# Minimum sheet doping and tunnelling exponent of a delta-doped contact

A positively charged donor sheet placed at depth $d$ below a metal contact pulls the conduction-band edge down between the metal and the sheet. Let $\phi$ be the barrier, an energy measured from the Fermi level to the band edge at the metal interface. The smallest sheet density that brings the band edge down to the Fermi level at the sheet is

$$N_{\min}=\frac{\varepsilon\,\phi}{q^2 d},$$

and the tunnelling factor at the Fermi level is

$$T_W=e^{-B},\qquad B=\frac{4d\sqrt{2m\phi}}{3\hbar}.$$

Here $q>0$ is the elementary charge, $\varepsilon$ the static permittivity of the semiconductor (vacuum permittivity included) and $m$ the effective mass for motion normal to the contact. Two derivations follow. The first uses Gauss's law and the WKB approximation. The second uses an energy minimum and the solution of the wave equation in Airy functions.

## The model

The contact is titanium on GaN, with a silicon delta layer in the GaN. The depth coordinate $x$ runs from the metal interface at $x=0$ into the semiconductor. The model has these premises:

- Each silicon atom in the sheet carries one charge $+q$, and the charge is averaged over the plane $x=d$.
- The semiconductor holds no other charge. Its built-in polarization is uniform, so it adds no bound charge inside the semiconductor.
- Far behind the sheet the electric field is zero.
- The barrier $\phi$ at $x=0$ is fixed and does not depend on the field. Image-force lowering and quantum confinement are left out.
- Electrons have a single parabolic band with constant mass $m$ and no momentum parallel to the interface.

Energies are counted from the Fermi level, so $E_c(0)=\phi$, and the target is $E_c(d)=0$. Titanium enters the model through $\phi$ alone.

## First derivation: Gauss's law and WKB

### Step 1: the field

Take a flat box that encloses a unit area of the sheet. Its rear face lies in the field-free region, and its front face lies between metal and sheet. The enclosed charge is $qN_s$. Gauss's law gives a field of magnitude

$$F=\frac{qN_s}{\varepsilon}$$

in front of the sheet. It points from the positive sheet towards the metal. The force on an electron points the opposite way, into the semiconductor, so the electron's potential energy falls with depth.

### Step 2: the band edge

The slope of the band edge is $-qF$ for $0<x<d$ and zero for $x>d$. Hence

$$E_c(x)=\phi-\frac{q^2N_s}{\varepsilon}\,x\quad(0\le x\le d),$$

$$E_c(x)=\phi-\frac{q^2N_sd}{\varepsilon}\quad(x\ge d).$$

### Step 3: the minimum dose

The band edge behind the sheet is at or below the Fermi level when

$$\phi-\frac{q^2N_sd}{\varepsilon}\le 0
\quad\Longleftrightarrow\quad
N_s\ge\frac{\varepsilon\phi}{q^2d}=N_{\min}.$$

At a smaller dose the band edge stays above the Fermi level at every depth, and an electron at the Fermi level finds no allowed region behind the barrier. At $N_s=N_{\min}$ the barrier is a triangle:

$$E_c(x)=\phi\left(1-\frac{x}{d}\right),\qquad 0\le x\le d.$$

### Step 4: the decaying wave

At the Fermi level the electron's energy is zero, and the wave equation inside the triangle reads

$$\psi''=\kappa^2\psi,\qquad \kappa(x)=\frac{\sqrt{2m\phi}}{\hbar}\sqrt{1-\frac{x}{d}}.$$

Write $\psi=e^{-S}$ with $S(0)=0$. Then $\psi''=(S'^2-S'')\psi$, so

$$S'^2-S''=\kappa^2.$$

The WKB approximation drops $S''$ against $S'^2$, which leaves $S'=\kappa$ for the wave that decays away from the metal. The tunnelling factor is the ratio of the probability densities at the two ends of the barrier:

$$T_W=e^{-2S(d)}=\exp\left(-2\int_0^d\kappa\,dx\right).$$

### Step 5: the integral

With $v=1-x/d$ and $dx=-d\,dv$,

$$\int_0^d\sqrt{1-\frac{x}{d}}\,dx=d\int_0^1 v^{1/2}\,dv=\frac{2d}{3}.$$

Therefore

$$B=2\cdot\frac{\sqrt{2m\phi}}{\hbar}\cdot\frac{2d}{3}=\frac{4d\sqrt{2m\phi}}{3\hbar}.$$

## Second derivation: energy minimum and Airy functions

### Step 1: an energy for the band lowering

Let $u(x)=\phi-E_c(x)$ be the lowering of the band edge, with $u(0)=0$. The electrostatic potential relative to the interface is $u/q$. By Dirichlet's principle, for given charges and a fixed potential at the metal, the potential in equilibrium minimises

$$J[u]=\int_0^L\frac{\varepsilon}{2q^2}\,u'^2\,dx-N_s\,u(d).$$

The length $L>d$ is arbitrary, and $u(L)$ is left free. This free end expresses that no field leaves the semiconductor at the back.

### Step 2: a lower bound

Call the lowering at the sheet $U=u(d)$. The Cauchy–Schwarz inequality gives

$$U^2=\left(\int_0^d u'\,dx\right)^2\le d\int_0^d u'^2\,dx.$$

The part of the integral from $d$ to $L$ is not negative, so

$$J[u]\ge\frac{\varepsilon U^2}{2q^2d}-N_sU.$$

Equality holds when $u'$ is constant between metal and sheet and zero behind the sheet. The shape of the band edge follows without any integration of Poisson's equation: a straight ramp, then a plateau.

### Step 3: the minimum

The right-hand side is a parabola in $U$. Its derivative vanishes at

$$\frac{\varepsilon U}{q^2d}=N_s
\quad\Longrightarrow\quad
U=\frac{q^2N_sd}{\varepsilon}.$$

The band edge reaches the Fermi level when $U\ge\phi$. The smallest dose that achieves this is $N_{\min}=\varepsilon\phi/(q^2d)$.

### Step 4: the wave equation without WKB

At $N_s=N_{\min}$ define the dimensionless barrier strength and the scaled distance from the sheet:

$$\Lambda=\frac{d\sqrt{2m\phi}}{\hbar},\qquad s=\Lambda^{2/3}\left(1-\frac{x}{d}\right).$$

Since $d^2\psi/dx^2=(\Lambda^{4/3}/d^2)\,d^2\psi/ds^2$, and $\kappa^2=(\Lambda^2/d^2)(1-x/d)=(\Lambda^{4/3}/d^2)\,s$, the wave equation becomes Airy's equation:

$$\frac{d^2\psi}{ds^2}=s\,\psi.$$

Its solutions are combinations of $\mathrm{Ai}(s)$ and $\mathrm{Bi}(s)$. The sheet lies at $s=0$ and the metal interface at $s_0=\Lambda^{2/3}$.

### Step 5: the condition at the sheet

Behind the sheet the band edge equals the electron's energy, so $\psi''=0$ and $\psi$ is a straight line in $x$. A wave that stays bounded at large depth must be constant there. Continuity of $\psi$ and $\psi'$ then requires $d\psi/ds=0$ at $s=0$. The values at the origin obey

$$\mathrm{Bi}'(0)=-\sqrt3\,\mathrm{Ai}'(0),\qquad \mathrm{Bi}(0)=\sqrt3\,\mathrm{Ai}(0),$$

so the required solution, scaled to one at the sheet, is

$$g(s)=\frac{\sqrt3\,\mathrm{Ai}(s)+\mathrm{Bi}(s)}{2\sqrt3\,\mathrm{Ai}(0)}.$$

The density at the sheet divided by the density at the metal is

$$D=\frac{|\psi(d)|^2}{|\psi(0)|^2}=\frac{1}{g(s_0)^2}.$$

### Step 6: the exponent

For large $s$, $\mathrm{Ai}(s)$ decays and

$$\mathrm{Bi}(s)\simeq\frac{1}{\sqrt\pi\,s^{1/4}}\exp\left(\frac23s^{3/2}\right).$$

Inserting this into $D$ gives

$$D\simeq 12\pi\,\mathrm{Ai}(0)^2\,s_0^{1/2}\exp\left(-\frac43s_0^{3/2}\right).$$

Because $s_0^{3/2}=\Lambda$, the exponent is

$$\frac43\Lambda=\frac{4d\sqrt{2m\phi}}{3\hbar}=B.$$

The prefactor adds to $-\ln D$ a term that grows as $\ln s_0$, whereas $B$ grows as $s_0^{3/2}$. Hence $-\ln D/B\to1$ as $\Lambda\to\infty$, and the WKB exponent is the leading term of the full solution.

### What the factor counts

$T_W$ is the exponential part of the penetration. It is not the full flux transmission coefficient. For an electron with wavenumber $k$ behind the sheet, the transmitted flux is $\hbar k|\psi(d)|^2/m$. This vanishes as $k\to0$, which is the case of an energy at the band edge.

## What each route assumes

Both routes use the premises of the model. They differ in what they add.

| Step | First route | Second route |
|---|---|---|
| Electrostatics | Gauss's law, with zero field behind the sheet put in at the start | Dirichlet's principle with a free end; the plateau comes out of the minimisation |
| Wave | $S''$ dropped against $S'^2$ | Wave equation solved in full for the linear barrier |
| Behind the sheet | No boundary condition on the wave | Bounded wave on a plateau of unlimited extent |
| Exponent | Found for any $\Lambda$ within WKB | Found as the leading term for large $\Lambda$ |

The WKB step can be tested within the model. With $S'=\kappa$, the ratio of the dropped term to the kept one has the magnitude

$$\frac{|\kappa'|}{\kappa^2}=\frac{1}{2\Lambda(1-x/d)^{3/2}}=\frac{1}{2s^{3/2}}.$$

At the metal this equals $1/(2\Lambda)$. It diverges at the sheet, where $s=0$. The first route therefore needs $\Lambda\gg1$, and even then its local condition fails close to the sheet. The second route has no such gap, since its solution holds through $s=0$.

## Numbers for the titanium–GaN model

The static dielectric constant of GaN parallel to the $c$ axis is 10.4 at 300 K (compiled value, Ioffe Institute). It applies here because the $c$ axis is taken normal to the contact. The dielectric constant of solid silicon does not enter, since the field lies in GaN. The barrier is an assumed 0.6 eV and the effective mass an assumed 0.2 electron masses, so the results below belong to the model.

For a sheet at 2 nm:

- The minimum dose is 1.72 × 10¹³ cm$^{-2}$.
- The field between metal and sheet is 3 MV/cm.
- The barrier strength is $\Lambda=$ 3.55, and the exponent is $B=$ 4.73.
- The tunnelling factor is $T_W=$ 0.00880.
- The density ratio from the Airy solution is $D=$ 0.0580.

The density ratio is larger than $T_W$ here, and the difference is the prefactor that WKB exponents leave out.

The WKB factor $T_W$ lies below the Airy density ratio $D$ at every depth plotted, and their ratio grows with depth; the barrier is held at 0.6 eV and the mass at 0.2 electron masses, with each sheet at its minimum dose. The large-$\Lambda$ form of $D$, which includes the prefactor, is too high for shallow sheets and merges with the full solution as the sheet moves deeper.

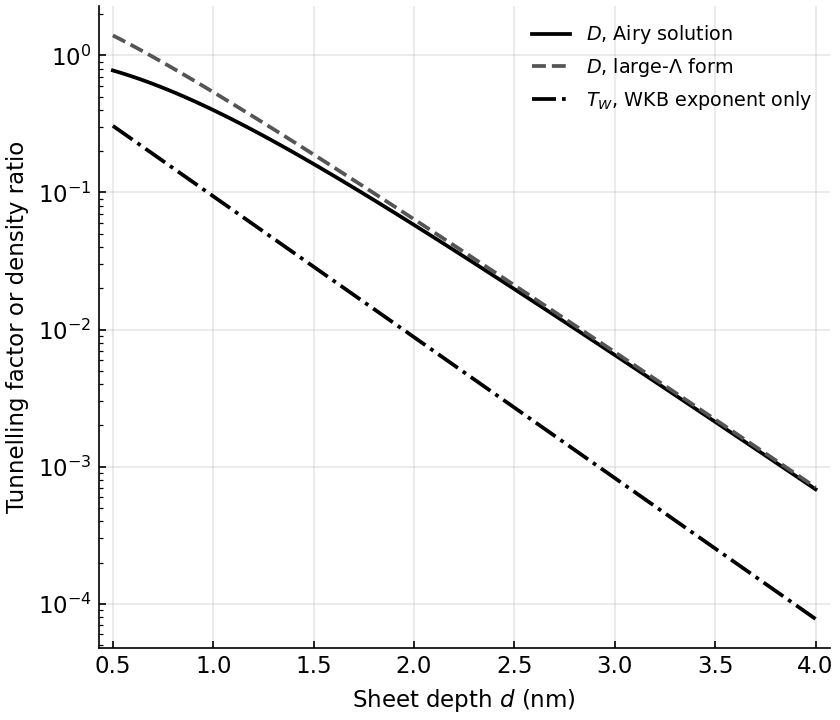

| Depth (nm) | $N_{\min}$ (cm$^{-2}$) | $B$ | $T_W$ |
|---|---|---|---|
| 1 | 3.45 × 10¹³ | 2.37 | 0.0938 |
| 2 | 1.72 × 10¹³ | 4.73 | 0.00880 |
| 4 | 8.62 × 10¹² | 9.47 | 7.75 × 10⁻⁵ |

## Consequences for design

### Dose against exponent

Multiplying the two results removes the depth:

$$N_{\min}B=\frac{4\,\varepsilon\,\phi^{3/2}\sqrt{2m}}{3\hbar q^2}\equiv C.$$

Halving the depth doubles the minimum dose and halves the exponent. For the model, $C=$ 8.16 × 10¹³ cm$^{-2}$.

Suppose a tunnelling factor of 0.1 is wanted from a sheet that carries just its minimum dose. Then $B=\ln(1/T_W)$, and

$$d=\frac{3\hbar\ln(1/T_W)}{4\sqrt{2m\phi}},\qquad N_{\min}=\frac{C}{\ln(1/T_W)}.$$

This sheet lies at 0.973 nm and carries 3.54 × 10¹³ cm$^{-2}$.

### Too little and too much dose

If $N_s<N_{\min}$, the band edge behind the sheet stays above the Fermi level by

$$\phi\left(1-\frac{N_s}{N_{\min}}\right).$$

A dose that is 10 percent short leaves 60 meV in the model. The lowering depends on the product $N_sd$, so a sheet that is too shallow by the same fraction, at the dose meant for the full depth, leaves the same amount.

If $N_s>N_{\min}$ and the premise of no other charge is kept, the band edge crosses the Fermi level at $x_t=dN_{\min}/N_s$. The barrier is again a triangle of height $\phi$, now with base $x_t$, so

$$B=\frac{4x_t\sqrt{2m\phi}}{3\hbar}=\frac{C}{N_s}.$$

Above the minimum dose the exponent depends on the dose and no longer on the depth of the sheet.

### A sheet that has spread

Let the donors be spread with density $n(x)$, total dose $N_s$ and mean depth $d$. Each thin slice acts as a sheet of its own, and the lowerings add. The total lowering is

$$\frac{q^2}{\varepsilon}\int x\,n(x)\,dx=\frac{q^2N_sd}{\varepsilon}.$$

The minimum dose is therefore unchanged, with $d$ read as the mean depth. At this dose the band edge is

$$E_c(x)=\frac{q^2}{\varepsilon}\int_x^\infty(x'-x)\,n(x')\,dx'.$$

The function $\max(x'-x,0)$ is convex in $x'$. By Jensen's inequality its average over the donors is at least $\max(d-x,0)$. The spread profile thus lies nowhere below the triangle of the thin sheet, and its exponent cannot be smaller.

Uniform doping from the interface to depth $2d$ has mean depth $d$. Its band edge is $E_c=\phi(1-x/2d)^2$, and

$$B_{\rm uniform}=\frac{2\sqrt{2m\phi}}{\hbar}\int_0^{2d}\left(1-\frac{x}{2d}\right)dx=\frac{2d\sqrt{2m\phi}}{\hbar}=\frac32B.$$

At the minimum dose and equal mean depth, the thin sheet has two thirds of the exponent of the uniform layer. In the model with the sheet at 2 nm, the exponent is 4.73 for the sheet and 7.10 for the uniform layer.